Peterkop asymptotics and the effective-charge condition

Conventions and premises

Atomic units are used (ħ = mₑ = e = 4πε₀ = 1), with the time factor exp(−iEt). Two nonrelativistic electrons move around a fixed centre of charge Z:

H = −½∇₁² − ½∇₂² + V,  V = −Z/r₁ − Z/r₂ + 1/r₁₂.

The energy E = κ²/2 > 0 is measured from the threshold at which both electrons are free. Bold letters are vectors, 𝐧ⱼ = 𝐫ⱼ/rⱼ, and d𝐧ⱼ is an element of solid angle. Hyperspherical coordinates are defined by r₁ = ρ cos α and r₂ = ρ sin α. The symbol Ω stands for (α, 𝐧₁, 𝐧₂), and θ₁₂ is the angle between 𝐧₁ and 𝐧₂. The surface element of the hypersphere is

dS = ρ⁵ sin²α cos²α dα d𝐧₁ d𝐧₂.

A direction Ω is called regular if r₁, r₂ and r₁₂ are all nonzero along it. The ionisation wave Ψ is taken to satisfy two premises in regular directions. First, (E − H)Ψ decays faster than any power of ρ. Second, Ψ is outgoing: its leading term is exp(iκρ) times a power of ρ, with coefficient and exponent smooth in Ω. The corrections are smaller by 1/ρ times powers of ln ρ, and the expansion may be differentiated term by term. The sign ≃ denotes the leading term as ρ → ∞ at fixed E.

Statement

(a) In regular directions

Ψ ≃ A(Ω) ρ^(−5/2) exp[iκρ + i(ζ/κ) ln(2κρ)],  (1)

ζ(Ω) = Z/cos α + Z/sin α − 1/√(1 − sin 2α cos θ₁₂).  (2)

The direction Ω belongs to electrons with momenta 𝐤ⱼ along 𝐧ⱼ, where k₁² + k₂² = κ² and tan α = k₂/k₁. The coefficient A may therefore be written A(𝐤₁, 𝐤₂).

(b) Fix such momenta, with k₁, k₂ and K = |𝐤₁ − 𝐤₂| all nonzero. Let Φ = ψ₁(𝐫₁)ψ₂(𝐫₂), where ψⱼ is the Coulomb wave of momentum 𝐤ⱼ for a real charge Zⱼ, with incoming scattered part and normalised to a delta function in momentum. Let w(Ω) be a smooth window that equals 1 near the direction belonging to these momenta and vanishes near all directions that are not regular. Define

J(ρ) = ½ ∮ w (Φ* ∂Ψ/∂ρ − Ψ ∂Φ*/∂ρ) dS.  (3)

Where A ≠ 0, this integral has a limit f(𝐤₁, 𝐤₂) as ρ → ∞ if and only if

Z₁/k₁ + Z₂/k₂ = Z/k₁ + Z/k₂ − 1/|𝐤₁ − 𝐤₂|.  (4)

(c) Let g be the limit obtained with the exchanged wave Ψ(𝐫₂, 𝐫₁) in place of Ψ(𝐫₁, 𝐫₂). If the charges satisfy (4) and each stays with its momentum under exchange, Z₁(𝐤₁, 𝐤₂) = Z₂(𝐤₂, 𝐤₁), then

g(𝐤₁, 𝐤₂) = f(𝐤₂, 𝐤₁).  (5)

Problem 1. The outgoing wave

Show that V = −ζ/ρ, and derive (1).

Solution. The law of cosines gives r₁₂² = r₁² + r₂² − 2r₁r₂ cos θ₁₂ = ρ²(1 − sin 2α cos θ₁₂). Each of the three distances is thus ρ times a function of Ω, and V = −ζ/ρ with ζ as in (2).

The six-dimensional Laplacian is ∂²/∂ρ² + (5/ρ)∂/∂ρ − Λ²/ρ², where Λ² is a second-order operator in the angles. Put Ψ = ρ^(−5/2)u and omit the rapidly decaying source. With primes for ρ-derivatives, the Schrödinger equation becomes

u″ + (κ² + 2ζ/ρ)u − (Λ² + 15/4)u/ρ² = 0.

For the leading term u = B(Ω) ρ^s exp(iκρ),

u″ = [−κ² + 2iκs/ρ + s(s − 1)/ρ²]u.

Each angular derivative of ρ^s brings down one factor ln ρ, so the term with Λ² is of relative order (ln ρ)²/ρ² at most. The terms in κ² cancel, and those of order 1/ρ require 2iκs + 2ζ = 0. Hence s = iζ/κ, which is imaginary and leaves the power ρ^(−5/2) of the modulus unchanged. Writing B = A exp[i(ζ/κ) ln 2κ] gives (1).

Problem 2. Directions and momenta

Find the momenta carried by (1), and express ζ/κ through them.

Solution. Apply −i∇ⱼ to (1). The factor exp(iκρ) contributes κ∇ⱼρ = κ𝐫ⱼ/ρ. The other factors contribute terms of order (ln ρ)/ρ at most, which vanish in the limit. Therefore

𝐤₁ = κ cos α 𝐧₁,  𝐤₂ = κ sin α 𝐧₂,

so that tan α = k₂/k₁ and k₁² + k₂² = κ². Moreover K² = κ²(1 − sin 2α cos θ₁₂), and division of (2) by κ gives

ζ/κ = Z/k₁ + Z/k₂ − 1/K.  (6)

This completes the proof of (a).

Problem 3. One Coulomb wave on a large sphere

Let ψ have momentum 𝐤 = k𝐮, with 𝐮 a unit vector, and charge Z′, and put ν = Z′/k. Find the integral of ψ* with a smooth function h(𝐧) at large r.

Solution. The partial-wave expansion of the Coulomb wave is

ψ* = √(2/π) (kr)⁻¹ Σₗₘ (−i)^l exp(iσₗ) Fₗ(kr) Yₗₘ(𝐮) Yₗₘ*(𝐧).

Here σₗ = arg Γ(l + 1 − iν), and the regular Coulomb function behaves as

Fₗ ≃ sin(φ − lπ/2 + σₗ),  φ = kr + ν ln(2kr).

Splitting the sine into exponentials gives

(−i)^l exp(iσₗ) Fₗ ≃ (i/2)[exp(−iφ) − (−1)^l exp(2iσₗ) exp(iφ)].

The incoming term does not depend on l, so its sum over l and m reproduces h(𝐮) by completeness of the spherical harmonics. With hₗₘ the expansion coefficients of h,

∫ h ψ* d𝐧 ≃ i/(√(2π) kr) · [h(𝐮) exp(−iφ) − b(𝐮) exp(iφ)],  (7)

where b = Σₗₘ (−1)^l exp(2iσₗ) hₗₘ Yₗₘ. This sum converges because the coefficients of a smooth function decrease faster than any power of l.

Problem 4. The surface integral

Evaluate (3) at large ρ for arbitrary real Z₁ and Z₂.

Solution. Write k₁ = κ cos β, k₂ = κ sin β, 𝐮ⱼ = 𝐤ⱼ/kⱼ and νⱼ = Zⱼ/kⱼ. Inside the window r₁ and r₂ both grow in proportion to ρ, while angular derivatives of Ψ bring down no more than powers of ln ρ. Formula (7) therefore applies to the integrals over 𝐧₁ and 𝐧₂.

Four terms result. In each, Φ* supplies a rapid factor exp(iκρq), with q = ±cos β cos α ± sin β sin α. The rapid phase of the integrand is κρ(1 + q), and the two radial derivatives in (3) give the factor iκ(1 − q). The powers of ρ combine to ρ⁵ · ρ^(−5/2) · ρ⁻² = √ρ.

The two terms with one incoming and one outgoing factor have q = ±cos(α + β). They have no stationary point, because 0 < α + β < π, and repeated integration by parts shows that they tend to zero. The term with two outgoing factors has q = cos(α − β) and is stationary at α = β. Its factor 1 − q vanishes there, so it also tends to zero.

The term with two incoming factors has q = −cos(α − β) and sets 𝐧ⱼ = 𝐮ⱼ:

J ≃ −iκ√ρ/(4πk₁k₂) ∫ w A sin α cos α [1 + cos(α − β)] exp{iκρ[1 − cos(α − β)] + iL} dα,

L = (ζ/κ) ln(2κρ) − ν₁ ln(2k₁ρ cos α) − ν₂ ln(2k₂ρ sin α).

Near α = β the rapid phase is κρ(α − β)²/2, so the stationary zone has a width of order (κρ)^(−1/2). Across it L changes by an amount of order (ln ρ)/√ρ, which tends to zero. The method of stationary phase then replaces the slow factors by their values at β and supplies

∫ exp[iκρ(α − β)²/2] dα = √(2π/(κρ)) exp(iπ/4).

At α = β one has sin α cos α = k₁k₂/κ² and 2kⱼrⱼ = 2κρ(kⱼ/κ)². Collecting the factors gives

J ≃ C A(𝐤₁, 𝐤₂) exp[iχ + iΔ ln(2κρ)],  (8)

with

C = exp(−iπ/4)/√(2πκ³),

χ = −2ν₁ ln(k₁/κ) − 2ν₂ ln(k₂/κ),

Δ = ζ/κ − ν₁ − ν₂.

Problem 5. The effective-charge condition and the flux

Prove (b), find the solution of (4) with equal charges, and express the outgoing flux through f.

Solution. Suppose A ≠ 0 and Δ ≠ 0. Multiplying ρ by exp(π/|Δ|) reverses the sign of (8) and preserves its modulus, so J has no limit. If Δ = 0, the limit exists:

f = C A exp(iχ).  (9)

By (6), the equation Δ = 0 is condition (4), which proves (b).

Condition (4) is one equation for two charges. Setting Z₁ = Z₂ = Zₑ gives

Zₑ = Z − k₁k₂/[(k₁ + k₂)K].  (10)

The radial current of (1) is Im(Ψ* ∂Ψ/∂ρ) ≃ κ|A|²/ρ⁵. The flux through dS is therefore

dN = κ|A|² sin²α cos²α dα d𝐮₁ d𝐮₂.

The energy of the second electron is E₂ = E sin²α, so dE₂ = k₁k₂ dα. Equation (9) gives |A|² = 2πκ³|f|², and hence

dN = 2π k₁k₂ |f|² dE₂ d𝐮₁ d𝐮₂.  (11)

By (8), |J| tends to |f| for any real charges, whether or not its phase converges.

Problem 6. Exchange

Prove (5), and find what replaces it when the rule for the charges obeys (4) but treats the two arguments differently.

Solution. Exchange sends α to π/2 − α and interchanges 𝐧₁ and 𝐧₂. It leaves ρ and ζ unchanged. The exchanged wave thus has the form (1) with the coefficient A(𝐤₂, 𝐤₁), and (9) gives

g(𝐤₁, 𝐤₂) = C A(𝐤₂, 𝐤₁) exp(iχ).

Let ν₁′ and ν₂′ be the parameters that the rule attaches to 𝐤₁ and 𝐤₂ when the arguments stand in the order (𝐤₂, 𝐤₁). Then

f(𝐤₂, 𝐤₁) = C A(𝐤₂, 𝐤₁) exp(iχ′),

where χ′ is χ formed with the primed parameters. The right side of (4) is symmetric, so ν₂ − ν₂′ = −(ν₁ − ν₁′). Subtracting χ′ from χ gives

g(𝐤₁, 𝐤₂) = f(𝐤₂, 𝐤₁) exp(iτ),  τ = 2(ν₁ − ν₁′) ln(k₂/k₁).  (12)

If each charge stays with its momentum, then ν₁′ = ν₁ and τ = 0, which proves (c). The choice (10) has this property.

For the unsymmetric rule Z₁ = Z, Z₂ = Z − k₂/K, which also satisfies (4), one has ν₁ = Z/k₁ and ν₁′ = Z/k₁ − 1/K. In that case

τ = (2/K) ln(k₂/k₁).  (13)

Problem 7. Double photoionisation of the beryllium valence pair

Model Be as two valence electrons outside a frozen, spherical 1s² core of assumed net charge Z = 2. Assume that the core potential differs from −Z/r by an exponentially decaying term. Assume also a normalised, exponentially decaying initial state Ψ₀ of symmetry ¹S and even parity. Light of frequency ω and real unit polarisation 𝐞 acts in first order and in the dipole approximation, leaving the pair with E = 20 eV. All results below are those of this model.

Find the cross section and its angular form. Then find the effective charge at equal energy sharing, and the charges and phases for E₂ = 4 eV.

Solution. In the field ℰ𝐞 cos ωt the first-order wave is (ℰ/2)Ψ, where Ψ is the outgoing solution of

(E − H)Ψ = 𝐞·(𝐫₁ + 𝐫₂)Ψ₀,

and H now includes the core term. That term and the source decay exponentially in regular directions, so (1) and (2) apply with the net charge Z. Multiplying (11) by ℰ²/4 and dividing by the photon flux cℰ²/(8πω), with c the speed of light, gives

dσ/(dE₂ d𝐮₁ d𝐮₂) = (4π²ω/c) k₁k₂ |f|²,

where E₂ runs from 0 to E.

The source and H are symmetric under exchange, so Ψ is symmetric and g = f. With the charges (10), equation (5) becomes f(𝐤₁, 𝐤₂) = f(𝐤₂, 𝐤₁). The amplitude is also linear in 𝐞 and unchanged when 𝐞, 𝐤₁ and 𝐤₂ are rotated or inverted together. It is therefore the scalar product of 𝐞 with a polar vector built from 𝐮₁ and 𝐮₂. Exchange symmetry relates the two coefficients, leaving one scalar function a:

f = a(k₁, k₂, θ₁₂) 𝐞·𝐮₁ + a(k₂, k₁, θ₁₂) 𝐞·𝐮₂.

At equal sharing f is proportional to 𝐞·(𝐮₁ + 𝐮₂), so the cross section vanishes for back-to-back emission.

For k₁ = k₂ = k one has K = 2k sin(θ₁₂/2), and (10) reduces to

Zₑ = Z − 1/[4 sin(θ₁₂/2)],

which does not depend on E. Its values at θ₁₂ = π/6, π/2 and π are 1.03, 1.65 and 1.75. It passes through zero at sin(θ₁₂/2) = 1/(4Z), that is at 14.4°. At this angle the function Φ that gives a convergent phase is a product of plane waves, and at smaller angles Zₑ is negative.

How far does the repulsion between the electrons lower the effective charge below Z? The figure shows Zₑ from (10) against θ₁₂ for Z = 2 and E = 20 eV, at equal sharing and at three smaller values of E₂. The reduction is modest for back-to-back emission and grows as the two momenta approach each other: at equal sharing Zₑ turns negative below 14.4°, whereas for very unequal sharing it stays near Z at all angles.

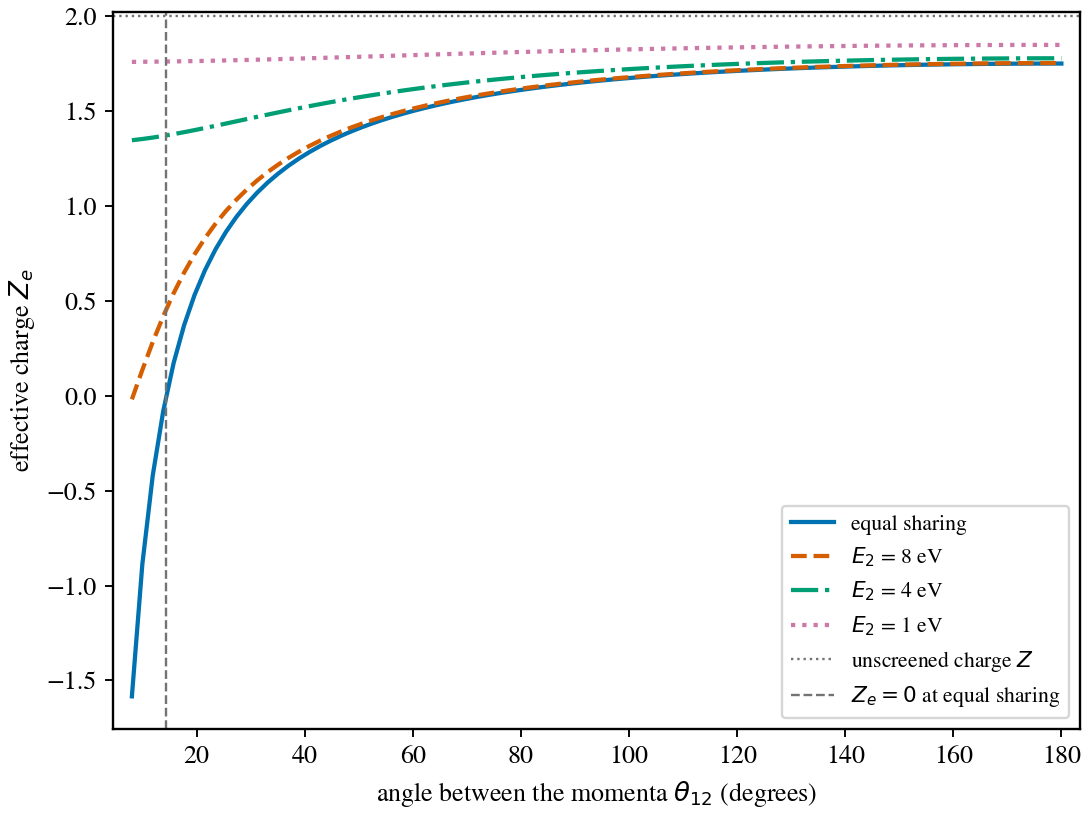

For E₂ = 4 eV the momenta in atomic units are κ = 1.21, k₁ = 1.08 and k₂ = 0.542. The unscreened choice Z₁ = Z₂ = Z violates (4) and gives Δ = −1/K. By (8), each tenfold increase of ρ then shifts the phase of J by δ = −(ln 10)/K. Equations (10) and (13) give Zₑ and τ:

θ₁₂ = π/6:  K = 0.672,  Zₑ = 1.46,  δ = −3.43 rad,  τ = −2.06 rad.

θ₁₂ = π/2:  K = 1.21,  Zₑ = 1.70,  δ = −1.90 rad,  τ = −1.14 rad.

θ₁₂ = π:  K = 1.63,  Zₑ = 1.78,  δ = −1.42 rad,  τ = −0.852 rad.

The shift δ depends on θ₁₂, so no phase factor common to all angles removes it. The unsymmetric rule removes the drift but leaves the phase τ between f(𝐤₁, 𝐤₂) and f(𝐤₂, 𝐤₁). The charges Zₑ give an amplitude that both converges and has the exchange symmetry of the singlet pair. All three choices give the same limit of |J|, and hence the same cross section.